Supply voltage at which the critical charge of a cooled latch is stationary in temperature

Problem

A storage node of a CMOS readout latch is held at T₀ = 150 K. The following model is assumed. The node has capacitance C. A particle strike removes a charge Q as a rectangular current pulse of duration τ, while the holding transistor supplies a constant restoring current I. The latch flips when the node voltage has moved by Vtrip = Vdd/2, where Vdd is the supply voltage. The least charge that does this is the critical charge Qc. Neither C nor τ depends on the temperature T.

The mobility varies as T^(−m), and the magnitude of the threshold voltage is Vt = Vt0 − κ(T − T₀). The current I is proportional to the mobility times uⁿ, where u = Vdd − Vt is the overdrive. The constants m, n and κ are positive, and the model is applied for u > 0.

The readings below, at T₀ and one fixed τ, were made for the exercise and rounded. S is the slope ∂Qc/∂T at fixed Vdd.

i | supply Vᵢ (V) | critical charge Qᵢ (fC) | slope Sᵢ (fC/K)
1 | 0.50 | 0.650 | 0.0029
2 | 0.70 | 2.44 | −0.0057
3 | 1.00 | 6.20 | −0.029

A further reading at V₂, in the limit τ → 0, gives the critical charge Q₀ = 0.420 fC. The readings have independent standard errors of 1 % for each charge and 3 % for each slope. Voltages and temperature are taken as free of error.

(a) Derive the supply V* at which S vanishes, and the sign of S on either side.
(b) Infer C, Vt0 and n.
(c) Infer m, κ and V* without using S₂, and then check the model against S₂.
(d) Carry the errors of the readings through to the results.
(e) Decide whether Qc at the supply V* has a minimum or a maximum at T₀.

Solution

(a) The stationary point

During the pulse the voltage excursion grows at the rate (Q/τ − I)/C, so it ends at (Q − Iτ)/C. Setting this equal to Vtrip gives

Qc = C Vdd/2 + D,  D = Iτ = A (T/T₀)^(−m) (u/Vr)ⁿ.  (1)

Here A is a constant charge and Vr = 1 V is a reference voltage. The first term of Qc is independent of T, and ∂u/∂T = κ. Therefore

S = D (nκ/u − m/T).  (2)

The falling threshold supplies the positive term and the falling mobility the negative one. They cancel at the overdrive

u* = nκT/m,  that is, at V* = Vt + nκT/m.  (3)

Since D is positive and nκ/u decreases with u, Qc falls on heating when Vdd > V* and rises when Vdd < V*. The readings have S₁ > 0 > S₃, so V* lies between V₁ and V₃.

(b) Capacitance, threshold and drive exponent

For τ → 0 the term D vanishes, so C = 2Q₀/V₂ = 1.20 fF. Subtracting the capacitive charge,

Dᵢ = Qᵢ − Q₀Vᵢ/V₂,  (4)

gives D₁ = 0.350 fC, D₂ = 2.02 fC and D₃ = 5.60 fC.

Write uᵢ = Vᵢ − Vt0, L₁ = ln(u₂/u₁) and L₂ = ln(u₃/u₂). Ratios of (1) eliminate A:

ln(D₂/D₁) = nL₁,  ln(D₃/D₂) = nL₂.  (5)

Their quotient eliminates n and leaves one equation for Vt0, namely L₁/L₂ = 1.719. The derivative of ln(L₁/L₂) with respect to Vt0 is h₁ − h₂, where

h₁ = (1/u₁ − 1/u₂)/L₁,  h₂ = (1/u₂ − 1/u₃)/L₂.

Each h is the average of 1/u over its interval with the weight du/u, so h₁ > 1/u₂ > h₂. Thus L₁/L₂ increases with Vt0, and there is at most one root below V₁. Numerical solution gives Vt0 = 0.420 V. Then (5) gives n = 1.40, and (1) gives A = 12.0 fC.

(c) Temperature coefficients and stationary supply

Multiply (2) by u/D and use (3) at T₀:

uS/D = nκ − mu/T₀ = (m/T₀)(V* − Vdd).  (6)

This combination is a straight line in Vdd, with slope −m/T₀ and zero V*. Its values at V₁ and V₃ are p and −q, where

p = u₁S₁/D₁ = 0.664 mV/K,  q = −u₃S₃/D₃ = 3.00 mV/K.

With f = p/(p + q) = 0.181, the line through these two points yields

m = T₀(p + q)/(V₃ − V₁) = 1.10,  (7)

V* = V₁ + f (V₃ − V₁) = 0.591 V.  (8)

The stationary overdrive is u* = V* − Vt0 = 0.171 V, and (3) gives

κ = mu*/(nT₀) = 0.894 mV/K.  (9)

Six readings have fixed the six parameters C, A, Vt0, n, m and κ, so S₂ is an independent check. Equation (6) predicts

S₂ = (D₂/u₂)(m/T₀)(V* − V₂) = −0.00579 fC/K.

This differs from the reading by less than the reading's standard error of 1.7 × 10⁻⁴ fC/K.

(d) Propagation of errors

Work to first order in the errors. By (4), the relative error of Dᵢ is

eᵢ = δDᵢ/Dᵢ = (δQᵢ − Vᵢ δQ₀/V₂)/Dᵢ.

The error of Q₀ enters all three eᵢ, which are therefore correlated. Since δuᵢ = −δVt0, we have δL₁ = h₁L₁ δVt0 and δL₂ = h₂L₂ δVt0. Varying (5) gives

(e₂ − e₁)/L₁ = δn + nh₁ δVt0,
(e₃ − e₂)/L₂ = δn + nh₂ δVt0.

The solution of this pair is

δVt0 = [(e₂ − e₁)/L₁ − (e₃ − e₂)/L₂]/[n(h₁ − h₂)],
δn = (e₃ − e₂)/L₂ − nh₂ δVt0.

The definitions of p and q give

δp/p = δS₁/S₁ − e₁ − δVt0/u₁,
δq/q = δS₃/S₃ − e₃ − δVt0/u₃.

Because δf = f(1 − f)(δp/p − δq/q), equations (7), (8) and (9) become

δm/m = f δp/p + (1 − f) δq/q,
δV* = (V₃ − V₁) f(1 − f)(δp/p − δq/q),
δκ/κ = δm/m + (δV* − δVt0)/u* − δn/n.

Each row of the table shows the changes produced when one reading grows in magnitude by its standard error. The readings are independent, so the standard error of a result is the root of the sum of squares of its column.

reading | δVt0 (mV) | δn | δm | δκ (mV/K) | δV* (mV)
Q₀ | 0.6 | -0.001 | 0 | -0.002 | 0.1
Q₁ | -2.3 | 0.008 | 0.006 | 0.014 | 0.5
Q₂ | 4.1 | -0.031 | -0.017 | -0.032 | -3.3
Q₃ | -2.4 | 0.024 | 0 | 0.011 | 2.7
S₁ | 0 | 0 | 0.006 | 0.017 | 2.2
S₃ | 0 | 0 | 0.027 | 0.010 | -2.2
standard error | 5.3 | 0.040 | 0.033 | 0.042 | 5.3

The stationary supply of the model latch is thus V* = (0.591 ± 0.005) V. The largest contribution comes from Q₂, which acts on V* through the threshold.

The slope S changes sign once, at V* = 0.591 V: heating raises Qc at lower supplies and lowers it, ever more strongly, at higher ones. The curve is (2) against Vdd at T₀ = 150 K, with the inferred parameters. It passes through S₁ and S₃ by construction, and it meets S₂, which was not used, within that reading's standard error.

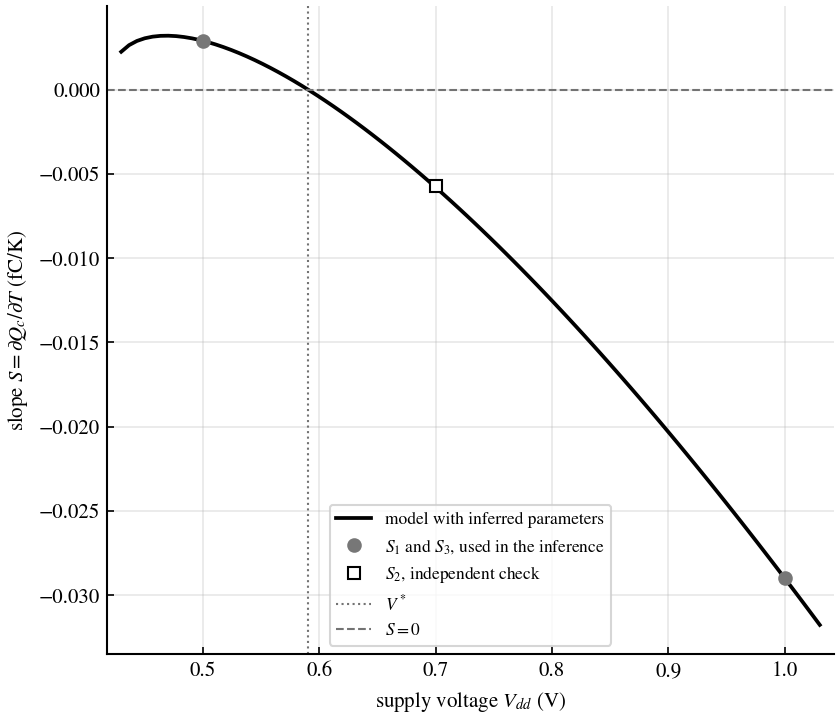

A common scale error of the four charges makes the eᵢ equal, so δVt0 = 0 and δp/p = δq/q, and V* is unchanged. A common scale error of the slopes cancels in δV* as well.

Treating the errors of Vt0, n, m and κ as independent in (3) would give the larger figure 12 mV. That figure is incorrect, because the four estimates share the same readings and are correlated.

(e) Nature of the stationary point

Differentiate (2) once more. At the stationary point the bracket in (2) vanishes and u = nκT/m, which leaves

∂²Qc/∂T² = D (m/T² − nκ²/u²) = (Dm/T²)(1 − m/n).

The point is a minimum for n > m and a maximum for n < m. Forming δn − δm row by row in the table and adding in quadrature gives n − m = 0.30 ± 0.04. The difference is positive by more than three standard errors, so Qc has a minimum at T₀.

With the inferred parameters, (1) predicts that heating by 20 K changes Qc by 8.4 % at V₁, by 0.13 % at V* and by −8.2 % at V₃. The change at V* is of second order in the temperature step.

Comparison with the generating values

The readings were generated from (1) and (2) with the assumed values C = 1.2 fF, A = 12 fC, Vt0 = 0.42 V, n = 1.4, m = 1.1 and κ = 0.9 mV/K, for which (3) gives V* = 0.592 V. The inferred Vt0, n, m, κ and V* each lie within one standard error of these values.